# Charge-exchange straggling of a two-state ion: limits and scaling

## Model and dimensional analysis

An ion of initial energy $E_0$ travels a straight path $x$ through a uniform target with $N$ atoms per unit volume. It switches between two charge states as a Markov process. Electron loss, with cross section $\sigma_l$, takes it from state 0 to state 1, and capture, with cross section $\sigma_c$, takes it back. In state $i$ it loses energy continuously at the rate $NS_i$. The model assigns no energy transfer to the switch itself and omits nuclear stopping. Collisional fluctuations are left out at first, and all cross sections are held independent of energy.

With $n(x')=0$ or $1$ labelling the state and $\Delta S=S_1-S_0$, the energy loss is

$$Q=NS_0x+N\Delta S\int_0^x n(x')\,dx'. \tag{1}$$

The first term does not fluctuate, so the variance $\Omega^2$ of $Q$ is proportional to $\Delta S^2$. Density and path enter through the product $Nx$, an inverse area. From $Nx$, the two areas $\sigma_c$ and $\sigma_l$, and $\Delta S$, an energy times an area, we can form one energy and two independent pure numbers:

$$\varepsilon=\frac{\Delta S}{\sigma},\qquad t=N\sigma x=\frac{x}{\lambda},\qquad r=\frac{\sigma_l}{\sigma_c}.$$

Here $\sigma=\sigma_c+\sigma_l$ and $\lambda=1/(N\sigma)$. If $p$ is the probability of entering in state 1, dimensional analysis gives

$$\Omega^2=\varepsilon^2\,V(t,r,p).$$

## The scaling function

At reduced depth $u=x'/\lambda$, the probability $P$ of state 1 obeys

$$\frac{dP}{du}=F_1(1-P)-F_0P=F_1-P,$$

where $F_0=\sigma_c/\sigma=1/(1+r)$ and $F_1=\sigma_l/\sigma=r/(1+r)$ are the equilibrium fractions. Hence $P(u)=F_1+d\,e^{-u}$ with $d=p-F_1$, and $\lambda$ is the equilibration length.

By the same equation, the mean of $n(u')$ at $u'>u$, given $n(u)$, is $F_1+[n(u)-F_1]e^{-(u'-u)}$. Since $n^2=n$, the covariance of $n(u)$ and $n(u')$ is $P(u)[1-P(u)]e^{-(u'-u)}$. Integrating over both depths gives

$$V=2\int_0^t P(1-P)\left[1-e^{-(t-u)}\right]du .$$

Inserting $P(1-P)=F_0F_1+d(F_0-F_1)e^{-u}-d^2e^{-2u}$ yields

$$V=2F_0F_1\left(t-1+e^{-t}\right)+2d(F_0-F_1)\left[1-(1+t)e^{-t}\right]-d^2\left(1-e^{-t}\right)^2. \tag{2}$$

## Thin and thick targets

For an equilibrated entering beam, $d=0$, and the first term of (2) remains. For $t\ll1$,

$$\Omega^2=F_0F_1(N\Delta S\,x)^2\left[1-\frac t3+O(t^2)\right].$$

The leading term is the variance of two groups of ions with frozen charges, whose losses differ by $N\Delta S\,x$. At fixed $r$ it is independent of $\sigma$.

For $t\gg1$, $\Omega^2=\Gamma x\,(1-1/t+e^{-t}/t)$, with the thick-target variance rate

$$\boxed{\;\Gamma=\frac{2F_0F_1\varepsilon^2}{\lambda}=\frac{2NF_0F_1(S_1-S_0)^2}{\sigma_c+\sigma_l}\;} \tag{3}$$

The terms of (2) that contain $d$ are bounded, so this rate holds for any entrance state. At fixed fractions, faster switching reduces the variance as $1/\sigma$.

The width $\Omega$ of the equilibrated beam thus grows first as $x$ and then as $\sqrt x$. The asymptotes $F_0F_1t^2$ and $2F_0F_1t$ cross at $x=2\lambda$, where the variance is $(1+e^{-2})/2=$ 0.568 times their common value.

## The entrance state

For general $p$, the expansion of (2) begins

$$V=p(1-p)\,t^2+\tfrac13\left[(1-2p)(F_1-p)-p(1-p)\right]t^3+O(t^4).$$

A pure beam has no quadratic term. For $p=0$,

$$V=\frac{F_1t^3}{3}\left[1-\frac{1+F_1}{2}\,t+O(t^2)\right].$$

The leading term is the probability $F_1t$ of one switch, multiplied by the mean square $t^2/3$ of the uniformly distributed path that remains after it. A small admixture $p\ll F_1$ dominates the variance up to $t\approx3p/F_1$.

At large $t$, the entrance state survives as a shift of origin:

$$V\to2F_0F_1(t-t_0),\qquad t_0=1-\frac{2d(F_0-F_1)-d^2}{2F_0F_1}.$$

For $p=0$ this gives $t_0=2-r/2$, and exchanging the labels gives $t_0=2-1/(2r)$ for $p=1$. The proportionality $\Omega^2\approx\Gamma x$ requires $t\gg|t_0|$ as well as $t\gg1$. An ion that enters in a rare state 0, with $r\gg1$, acquires the variance $\varepsilon^2$ during its first stay there. The linear term overtakes this contribution at $t\approx r/2$, long after the fractions have equilibrated.

## The ratio of loss to capture

In terms of $r$, equation (3) reads

$$\Gamma=\frac{2N\Delta S^2}{\sigma_c}\,\frac{r}{(1+r)^3},$$

with the limits

$$\Gamma\approx\frac{2N\sigma_l\Delta S^2}{\sigma_c^2}(1-3r)\quad(r\ll1),\qquad \Gamma\approx\frac{2N\sigma_c\Delta S^2}{\sigma_l^2}\left(1-\frac3r\right)\quad(r\gg1).$$

For small $r$, the ion makes rare excursions into state 1, at the rate $N\sigma_l$ per unit length. Each adds an exponentially distributed loss with mean $\Delta S/\sigma_c$ and mean square $2(\Delta S/\sigma_c)^2$. The product of rate and mean square reproduces the leading term, including its factor 2. For large $r$, the states exchange roles.

The two leading terms cross at $r=1$. At fixed $\sigma$ this is also the maximum, $\Gamma=N\Delta S^2/(2\sigma)$. At fixed $\sigma_c$, raising $\sigma_l$ also shortens $\lambda$, and the maximum moves to $r=1/2$, where $\Gamma=8N\Delta S^2/(27\sigma_c)$.

## Competition with collisional straggling

Now add a collisional fluctuation of variance $Nwx$, taken to be the same in both states and to have zero mean for every charge history. The two variances then add. For $w$ we adopt Bohr's model, in which a heavy, nonrelativistic bare nucleus of atomic number $Z_1$ and speed $v$ scatters $Z_2$ free electrons per atom, initially at rest. With the Rutherford cross section for energy transfer $T$,

$$w=Z_2\int_0^{2m_ev^2}T^2\,\frac{2\pi\kappa^2}{m_ev^2T^2}\,dT=4\pi Z_2\kappa^2,\qquad \kappa=\frac{Z_1q_e^2}{4\pi\epsilon_0},$$

where $m_e$ is the electron mass, $q_e$ the elementary charge and $\epsilon_0$ the vacuum permittivity.

For $d=0$, the ratio of charge-exchange to collisional variance is $\rho\,g(t)$, with

$$\rho=\frac{2F_0F_1\Delta S^2}{\sigma w},\qquad g(t)=1-\frac{1-e^{-t}}{t}.$$

The function $g=1-\int_0^1e^{-ts}ds$ rises monotonically from 0 to 1. For $\rho\le1$, collisions therefore dominate at every thickness. For $\rho>1$, charge exchange takes over at the positive root of $t=a(1-e^{-t})$, where $a=\rho/(\rho-1)$:

$$t_*=a+W_0(-ae^{-a}).$$

Here $W_0$ is the principal branch of the Lambert function. As $\rho\to1^+$, the crossover recedes as $t_*\approx a(1-e^{-a})$. For $\rho\gg1$, the expansion $g\approx t/2-t^2/6$ gives $t_*\approx2/\rho+4/(3\rho^2)$.

## Slowing down

To let the energy vary, assume that both $S_i$ are proportional to $\sqrt E$ while $\sigma_c$ and $\sigma_l$ stay constant, and consider the charge-exchange part alone with $d=0$. Let $Q$ and $\Gamma$ keep their definitions (1) and (3), evaluated at $E_0$. Then $dE/dQ=-\sqrt{E/E_0}$, so that

$$E=E_0\left(1-\frac{Q}{2E_0}\right)^2\qquad(Q<2E_0).$$

The mean of $Q$ is $N\bar Sx=\eta tE_0$, where $\bar S=F_0S_0+F_1S_1$ and $\eta=\bar S/(\sigma E_0)$ is the fractional loss per equilibration length. To first order in the fluctuation of $Q$, the width of $E$ is $\Omega_E=\Omega\,(1-\eta t/2)$, and

$$\frac{\Omega_E^2}{\Gamma x}=g(t)\left(1-\frac{\eta t}{2}\right)^2\approx1-\frac1t-\eta t. \tag{4}$$

The last form applies in the window $1\ll t\ll1/\eta$. The two corrections have the same sign, and their sum is smallest at $t_m=\eta^{-1/2}$, where it equals $2\sqrt\eta$.

## Lithium at 500 keV in aluminium

Take a lithium ion ($Z_1=$ 3) in a model aluminium metallisation film ($Z_2=$ 13), with Li$^+$ as state 0 and Li$^{2+}$ as state 1. The following parameters are assumed, so the results belong to the model:

- $N=$ 6 × 10²² cm$^{-3}$;
- $S_0=$ 6 × 10⁻¹⁴ eV cm$^2$ and $S_1=$ 9 × 10⁻¹⁴ eV cm$^2$;
- $\sigma_c=$ 6 × 10⁻¹⁷ cm$^2$ and $\sigma_l=$ 4 × 10⁻¹⁷ cm$^2$.

They give $r=$ 0.667, $F_1=$ 0.400, $\lambda=$ 1.67 nm and $\varepsilon=$ 300 eV. The thick-target rate is $\Gamma=$ 25920 eV$^2$/nm, and the thin and thick asymptotes cross at 3.33 nm. The table lists the charge-exchange widths from (2), (3) and (4), in eV.

| $x$ (nm) | $t$ | $\sqrt{\Gamma x}$ | $\Omega$, $d=0$ | $\Omega$, $p=0$ | $\Omega_E$, $d=0$ |
|---|---|---|---|---|---|
| 1 | 0.600 | 161 | 80.2 | 41.7 | 80.1 |
| 5 | 3 | 360 | 298 | 253 | 297 |
| 40 | 24 | 1020 | 997 | 982 | 980 |
| 200 | 120 | 2280 | 2270 | 2260 | 2070 |

With $\eta=$ 0.00144, the first-order corrections in (4) are smallest at $x=$ 43.9 nm, where together they lower the variance by 7.6 %. In thinner films the main correction comes from the finite equilibration length, and in thicker films from slowing down.

The plot below shows the width $\Omega$ from (2) against film thickness at constant energy, with $F_1=$ 0.400, $\lambda=$ 1.67 nm and $\varepsilon=$ 300 eV. The width of the equilibrated beam grows as $x$ in thin films and bends over to $\sqrt{\Gamma x}$ around $x=2\lambda$, where the two asymptotes cross. That of a pure Li$^+$ beam starts lower, grows at first as $x^{3/2}$, and approaches the same thick-target limit.

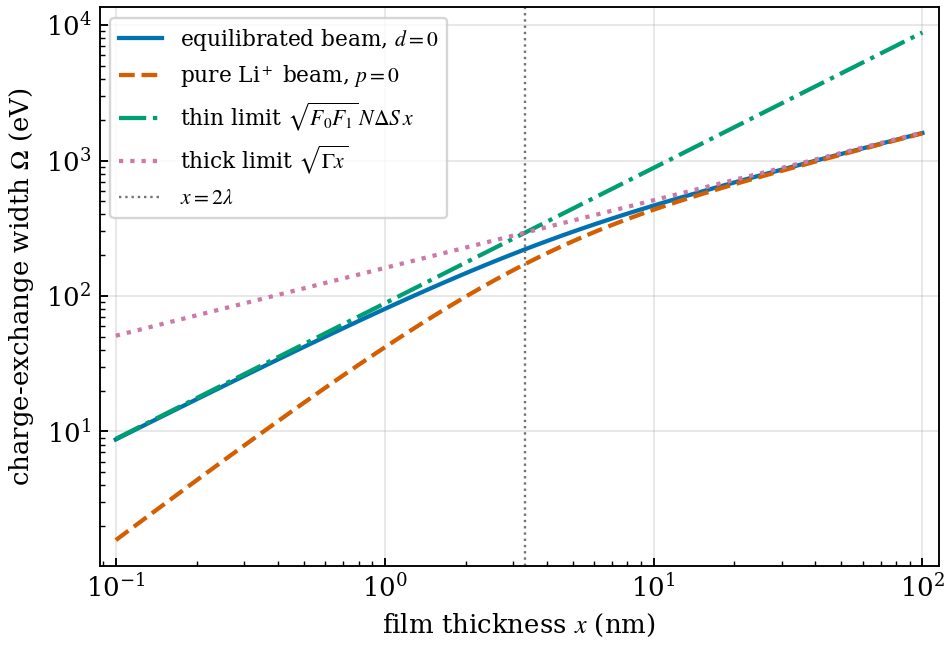

The collisional rate is $Nw=$ 1.83 × 10⁵ eV$^2$/nm, so $\rho=$ 0.142. Since $\rho<1$, the model has no crossover $t_*$; at constant energy, charge exchange widens the thick-target distribution by $\sqrt{1+\rho}-1=$ 6.9 %. Reaching $\rho=1$ at the same fractions would require either reducing $\sigma$ to 1.42 × 10⁻¹⁷ cm$^2$ or raising $\Delta S$ to 7.97 × 10⁻¹⁴ eV cm$^2$.